\textbf{Student.} I have a conical intersection of ethylene on a hydrogen-migration path, at a geometry with no symmetry, point group $C_1$. The CASSCF output lists two energy gradients and one coupling vector. My neighbour repeated the run at the same geometry and got different vectors. One of us has made a mistake.

\textbf{Lecturer.} Not necessarily. At the intersection the two states are degenerate, so any orthonormal mixture of them is an equally valid pair. We shall work out how the vectors depend on that mixture, and then choose the mixture that makes them orthogonal. First the premises.

The geometry is $\mathbf R_0+\mathbf x$, where $\mathbf x$ collects the Cartesian displacements of the nuclei, and a dot denotes the ordinary Cartesian scalar product. Near $\mathbf R_0$ the configuration-interaction matrix $\mathsf H(\mathbf x)$ is real, symmetric and smooth. At $\mathbf x=0$ it has two real orthonormal eigenvectors $c_1,c_2$ with the same eigenvalue $E_0$, and its other eigenvalues differ from $E_0$. The orbitals are optimised for the average energy of these two states with equal weights.

\textbf{Student.} Why equal weights? I thought this was about the states, not about the orbitals.

\textbf{Lecturer.} Because I want to mix the states while $\mathsf H$ stays put. The equal-weight average is half the trace of the energy matrix in the space of the two states. A trace does not change when the basis of that space is rotated, so the condition that fixes the orbitals does not change either. With this premise, keep $c_1$ and $c_2$ fixed at their values at $\mathbf R_0$ and define
\begin{equation}
W_{IJ}(\mathbf x)=c_I^{T}\,\mathsf H(\mathbf x)\,c_J ,\qquad I,J\in\{1,2\}.
\label{W}
\end{equation}
At $\mathbf x=0$ this is $E_0$ times the unit matrix. Its gradients at that point define three vectors:
\begin{equation}
\mathbf s=\tfrac12\nabla(W_{11}+W_{22}),\quad
\mathbf g=\tfrac12\nabla(W_{11}-W_{22}),\quad
\mathbf h=\nabla W_{12}.
\label{def}
\end{equation}
Mind the factor one half in $\mathbf g$. It will matter. I also assume that $\mathbf g$ and $\mathbf h$ are linearly independent.

\textbf{Student.} How do these vectors give energies? The other states have been thrown away.

\textbf{Lecturer.} Degenerate perturbation theory says that the first-order energy shifts are the eigenvalues of the perturbation within the degenerate space. Couplings to the other states enter at second order in $\mathbf x$. To first order, then, we diagonalise
\begin{equation}
\mathsf W=\begin{pmatrix}E_0+\mathbf s\cdot\mathbf x+\mathbf g\cdot\mathbf x & \mathbf h\cdot\mathbf x\\
\mathbf h\cdot\mathbf x & E_0+\mathbf s\cdot\mathbf x-\mathbf g\cdot\mathbf x\end{pmatrix}.
\label{lin}
\end{equation}
The part left after removing the mean diagonal has trace zero and determinant $-(\mathbf g\cdot\mathbf x)^2-(\mathbf h\cdot\mathbf x)^2$. Its eigenvalues are therefore opposite in sign and equal in size, and
\begin{equation}
E_\pm=E_0+\mathbf s\cdot\mathbf x\pm\sqrt{(\mathbf g\cdot\mathbf x)^2+(\mathbf h\cdot\mathbf x)^2}.
\label{cone}
\end{equation}

\textbf{Student.} Fine. Now mix the states.

\textbf{Lecturer.} Take a constant angle $\beta$ and set
\begin{equation}
c_1'=c_1\cos\beta+c_2\sin\beta,\qquad
c_2'=-c_1\sin\beta+c_2\cos\beta .
\label{rot}
\end{equation}
Both new vectors are normalised, and they are orthogonal to each other. Insert them into (\ref{W}) and use $W_{12}=W_{21}$:
\begin{align}
W_{11}'&=W_{11}\cos^2\beta+W_{22}\sin^2\beta+2W_{12}\sin\beta\cos\beta,\nonumber\\
W_{22}'&=W_{11}\sin^2\beta+W_{22}\cos^2\beta-2W_{12}\sin\beta\cos\beta,\nonumber\\
W_{12}'&=-(W_{11}-W_{22})\sin\beta\cos\beta+W_{12}(\cos^2\beta-\sin^2\beta).
\label{Wp}
\end{align}
Add the first two lines: the sum is $W_{11}+W_{22}$, so $\mathbf s'=\mathbf s$. Take half their difference, and use $\cos^2\beta-\sin^2\beta=\cos2\beta$ and $2\sin\beta\cos\beta=\sin2\beta$. The gradients are
\begin{equation}
\mathbf g'=\mathbf g\cos2\beta+\mathbf h\sin2\beta,\qquad
\mathbf h'=-\mathbf g\sin2\beta+\mathbf h\cos2\beta .
\label{gh}
\end{equation}

\textbf{Student.} I rotated by $\beta$, yet the vectors turn by $2\beta$. That looks like a slip.

\textbf{Lecturer.} Try $\beta=\pi/2$. Then $c_1'=c_2$ and $c_2'=-c_1$. The states have exchanged places, so the difference of the diagonal elements changes sign: $\mathbf g'=-\mathbf g$. The coupling also changes sign, because one state did: $\mathbf h'=-\mathbf h$. That is (\ref{gh}) with $2\beta=\pi$. The matrix elements are quadratic in the states, which doubles the angle.

And be careful with the word ``turn''. Equation (\ref{gh}) is a rotation of the ordered pair $(\mathbf g,\mathbf h)$ among its two members. It is not a rigid rotation of two arrows in space. A rigid rotation would preserve their lengths and the angle between them. This one can change both, and that is what lets us orthogonalise.

\textbf{Student.} If the lengths change, the cone changes. But the energies cannot depend on my choice of basis.

\textbf{Lecturer.} They do not. Square both components along $\mathbf x$ and add. The cross terms cancel, and $\cos^22\beta+\sin^22\beta=1$ leaves
\begin{equation}
(\mathbf g'\cdot\mathbf x)^2+(\mathbf h'\cdot\mathbf x)^2
=(\mathbf g\cdot\mathbf x)^2+(\mathbf h\cdot\mathbf x)^2 .
\label{form}
\end{equation}
Together with $\mathbf s'=\mathbf s$ this leaves both energies in (\ref{cone}) unchanged for every $\mathbf x$. You and your neighbour can hold different vectors and the same cone.

\textbf{Student.} So which numbers should we compare, if not the vectors?

\textbf{Lecturer.} Quantities that do not contain $\beta$. One is the vector $\mathbf s$. For the second, let $\mathbf x$ run through an orthonormal basis and sum (\ref{form}) over it. Each sum of squared components is a squared length, so
\begin{equation}
S\equiv\mathbf g\cdot\mathbf g+\mathbf h\cdot\mathbf h
=\mathbf g'\cdot\mathbf g'+\mathbf h'\cdot\mathbf h' .
\label{S}
\end{equation}
The third is the area of the parallelogram spanned by the two vectors. The wedge product is bilinear and antisymmetric, so $\mathbf g\wedge\mathbf g=\mathbf h\wedge\mathbf h=0$ and
\begin{equation}
\mathbf g'\wedge\mathbf h'
=\cos^2 2\beta\;\mathbf g\wedge\mathbf h-\sin^2 2\beta\;\mathbf h\wedge\mathbf g
=\mathbf g\wedge\mathbf h .
\label{wedge}
\end{equation}
Its magnitude is the area $A$, with
\begin{equation}
A^2=(\mathbf g\cdot\mathbf g)(\mathbf h\cdot\mathbf h)-(\mathbf g\cdot\mathbf h)^2 .
\label{A}
\end{equation}
Linear independence means $A>0$, and by (\ref{wedge}) it survives every rotation.

\textbf{Student.} Now I want perpendicular vectors. I would subtract from $\mathbf h$ its projection on $\mathbf g$. Gram--Schmidt, one line, done.

\textbf{Lecturer.} Then calculate what that does to $S$. Your new vector is $\mathbf h_\perp=\mathbf h-\mathbf g\,(\mathbf g\cdot\mathbf h)/(\mathbf g\cdot\mathbf g)$, and its squared length gives
\begin{equation}
\mathbf g\cdot\mathbf g+\mathbf h_\perp\cdot\mathbf h_\perp
=S-\frac{(\mathbf g\cdot\mathbf h)^2}{\mathbf g\cdot\mathbf g}.
\label{GS}
\end{equation}
If $\mathbf g\cdot\mathbf h\neq0$, this is smaller than $S$. But $S$ is the sum of the squared half-gaps along an orthonormal set of unit displacements in the linear model. Your pair therefore belongs to a different cone. It spans the same plane and has the same area, and still gives wrong energies.

\textbf{Student.} So I must use the rotation. What if no angle works?

\textbf{Lecturer.} One does. Multiply out the scalar product of the two vectors in (\ref{gh}):
\begin{equation}
\mathbf g'\cdot\mathbf h'
=(\mathbf g\cdot\mathbf h)(\cos^2 2\beta-\sin^2 2\beta)
-(\mathbf g\cdot\mathbf g-\mathbf h\cdot\mathbf h)\sin2\beta\cos2\beta .
\label{dot1}
\end{equation}
Introduce
\begin{equation}
P=\mathbf g\cdot\mathbf h,\qquad
D=\tfrac12(\mathbf g\cdot\mathbf g-\mathbf h\cdot\mathbf h),\qquad
\rho=\sqrt{D^2+P^2}.
\label{PD}
\end{equation}
The double-angle formulas, applied to $2\beta$, turn (\ref{dot1}) into
\begin{equation}
\mathbf g'\cdot\mathbf h'=P\cos4\beta-D\sin4\beta .
\label{dot}
\end{equation}
For $\rho>0$ there is an angle $\beta_0$ with $D=\rho\cos4\beta_0$ and $P=\rho\sin4\beta_0$. The right side is then $\rho\sin(4\beta_0-4\beta)$. It vanishes if and only if $4\beta=4\beta_0+n\pi$ with integer $n$, so
\begin{equation}
\beta=\beta_0+\frac{n\pi}{4},\qquad
\tan4\beta=\frac{2\,\mathbf g\cdot\mathbf h}{\mathbf g\cdot\mathbf g-\mathbf h\cdot\mathbf h}.
\label{tan}
\end{equation}

\textbf{Student.} My denominator could be zero. Two raw vectors of equal length are not forbidden.

\textbf{Lecturer.} There are two cases. If $D=0$ and $P\neq0$, read (\ref{dot}) instead of the tangent: $\cos4\beta=0$, which gives $\beta=\pi/8$ up to steps of $\pi/4$. If $D$ and $P$ both vanish, then $\rho=0$ and (\ref{dot}) is zero for every $\beta$. The vectors are already perpendicular and of equal length, and they stay so under every rotation. In that case no angle is singled out. The uniqueness in (\ref{tan}) carries the condition $\rho>0$.

\textbf{Student.} Even with $\rho>0$ you offer infinitely many angles. That is hardly unique.

\textbf{Lecturer.} See what one step does. Adding $\pi/4$ to $\beta$ adds $\pi/2$ to $2\beta$, and (\ref{gh}) gives
\begin{equation}
(\mathbf g',\mathbf h')\longrightarrow(\mathbf h',-\mathbf g').
\label{step}
\end{equation}
The same two axes appear, with names exchanged and one sign reversed. Two steps reverse both signs, and four steps restore the pair. The axes are unique as lines, and what remains is labelling.

\textbf{Student.} Then let me fix the labels: $\mathbf g'$ is the longer one. Which $n$ is that?

\textbf{Lecturer.} Use $\mathbf g\cdot\mathbf g=S/2+D$ and $\mathbf h\cdot\mathbf h=S/2-D$ in the squared length of $\mathbf g'$:
\begin{align}
\mathbf g'\cdot\mathbf g'
&=(\tfrac S2+D)\cos^22\beta+(\tfrac S2-D)\sin^22\beta+2P\sin2\beta\cos2\beta\nonumber\\
&=\tfrac S2+D\cos4\beta+P\sin4\beta .
\label{len}
\end{align}
At $\beta=\beta_0$ the last two terms add up to $\rho$. The remainder of $S$ belongs to $\mathbf h'$, so
\begin{equation}
|\mathbf g'|^2=\tfrac S2+\rho,\qquad
|\mathbf h'|^2=\tfrac S2-\rho,\qquad
\rho=\sqrt{\tfrac{S^2}{4}-A^2}.
\label{axes}
\end{equation}
The last equality follows from $S^2/4-D^2=(\mathbf g\cdot\mathbf g)(\mathbf h\cdot\mathbf h)$: subtract $P^2$ and compare with (\ref{A}). Hence $n=0$, and every even $n$, makes $\mathbf g'$ the longer vector. When $D>0$, the principal value of the arctangent gives $\beta_0$ directly. When $D<0$, it gives the other labelling, and the signs of $D$ and $P$ separately are needed to find $4\beta_0$.

\textbf{Student.} So the lengths follow from $S$ and $A$, without the angle.

\textbf{Lecturer.} Yes, and this answers your first complaint. Two raw outputs for the same cone must give the same lengths in (\ref{axes}), whatever pair of states each run returned.

\textbf{Student.} There is another arbitrary choice. A program can return $-c_2$ instead of $c_2$. No rotation does that.

\textbf{Lecturer.} Correct, it is a reflection. It sends $\mathbf h$ to $-\mathbf h$ and leaves $\mathbf g$ alone. Then $P$ changes sign and $D$ does not, so $\beta_0$ becomes $-\beta_0$. Put both changes into (\ref{gh}): $\mathbf g'$ is unchanged and $\mathbf h'$ reverses. The axes, the lengths and the area $A$ survive.

\textbf{Student.} And if I use mass-weighted coordinates?

\textbf{Lecturer.} The scalar product between gradients is then a different one. The algebra from (\ref{dot1}) to (\ref{axes}) used its bilinearity and symmetry, so it holds again with the new products. But $P$ and $D$ take new values, and the angle may change. We stay with the Cartesian product as stated.

\textbf{Student.} Does my molecule need any of this? In textbook examples the vectors come out perpendicular by themselves.

\textbf{Lecturer.} Suppose the geometry has symmetry and the two states belong to different real one-dimensional representations. Then $\mathbf g$ is totally symmetric, while $\mathbf h$ transforms as the product of the two representations, which is not the totally symmetric one. Vectors of different representations are orthogonal. In $C_1$ there is a single representation, so that argument gives nothing and $\mathbf g\cdot\mathbf h$ has to be calculated.

\textbf{Student.} Then let us calculate. Numbers, please.

\textbf{Lecturer.} We take a model of the process gas ethylene, with assumed vectors in the role of raw CASSCF output. Build three orthonormal Cartesian displacement directions by orthonormalising, in this order, a C--C stretch, a hydrogen migration and a pyramidalisation. The model assumes that all other components vanish. The assumed gradients of $W_{11}$ and $W_{22}$ and the assumed coupling vector are, in eV/\AA,
\begin{align}
\nabla W_{11}&=(3.5,\;-0.6,\;0.4),\nonumber\\
\nabla W_{22}&=(-2.5,\;2.6,\;-1.2),\nonumber\\
\mathbf h&=(2.0,\;1.2,\;-0.5).
\label{raw}
\end{align}

\textbf{Student.} I subtract the gradients and put the difference into (\ref{tan}). That gives $\beta=4.71^\circ$.

\textbf{Lecturer.} You forgot the half in (\ref{def}). Put your angle into (\ref{dot}) with the correct $\mathbf g$, and the scalar product is still $2.43$ eV$^2$/\AA$^2$. Start again with half the difference and half the sum:
\begin{align}
\mathbf g&=(3.0,\;-1.6,\;0.8)\ \text{eV/\AA},\nonumber\\
\mathbf s&=(0.5,\;1.0,\;-0.4)\ \text{eV/\AA}.
\end{align}

\textbf{Student.} The products are $\mathbf g\cdot\mathbf g=12.2$, $\mathbf h\cdot\mathbf h=5.69$ and $\mathbf g\cdot\mathbf h=3.68$, all in eV$^2$/\AA$^2$. Here $D>0$, so the principal arctangent serves, and $\beta_0=12.1^\circ$.

\textbf{Lecturer.} Now rotate the pair with (\ref{gh}):
\begin{align}
\mathbf g'&=(3.56,\;-0.966,\;0.524)\ \text{eV/\AA},\nonumber\\
\mathbf h'&=(0.591,\;1.75,\;-0.784)\ \text{eV/\AA}.
\end{align}
These are orthogonal, with lengths $|\mathbf g'|=3.72$ eV/\AA\ and $|\mathbf h'|=2.01$ eV/\AA. The invariants are $S=17.9$ eV$^2$/\AA$^2$ and $A=7.47$ eV$^2$/\AA$^2$, before and after the rotation, and $\mathbf s$ stays as it was.

At which mixing angles are the two vectors perpendicular, and how long are they there? The plot shows their scalar product and their squared lengths against $\beta$, with the raw vectors held fixed at the values in (\ref{raw}). At $\beta_0=12.1^\circ$ the scalar product passes through zero while $|\mathbf g'|^2$ is largest and $|\mathbf h'|^2$ smallest; a step of $\pi/4$ further on it is zero again, with the two lengths exchanged.

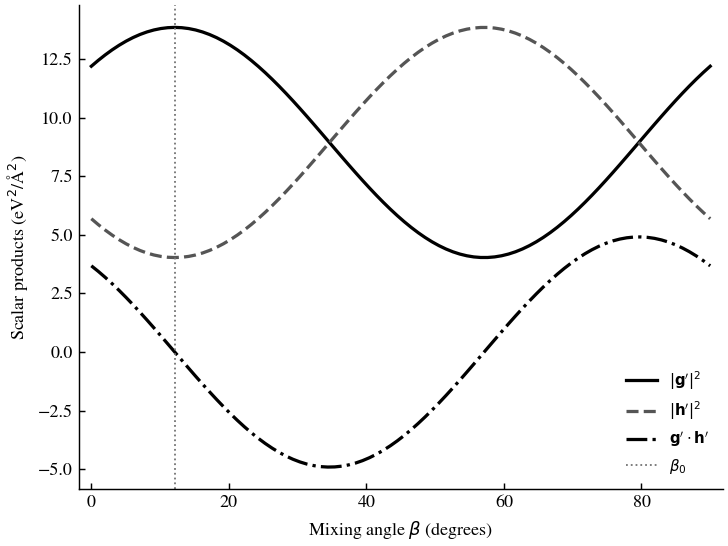

\textbf{Student.} What do the lengths tell me about the cone?

\textbf{Lecturer.} Move a distance $r$ along $\mathbf g'$. Then $\mathbf h'\cdot\mathbf x=0$ and $\mathbf g'\cdot\mathbf x=r|\mathbf g'|$, so (\ref{cone}) gives a gap $2r|\mathbf g'|$. In this model the gap opens at $7.45$ eV/\AA\ along $\mathbf g'$ and at $4.02$ eV/\AA\ along $\mathbf h'$. Your neighbour's vectors, if they describe the same cone, must lead to these same two slopes.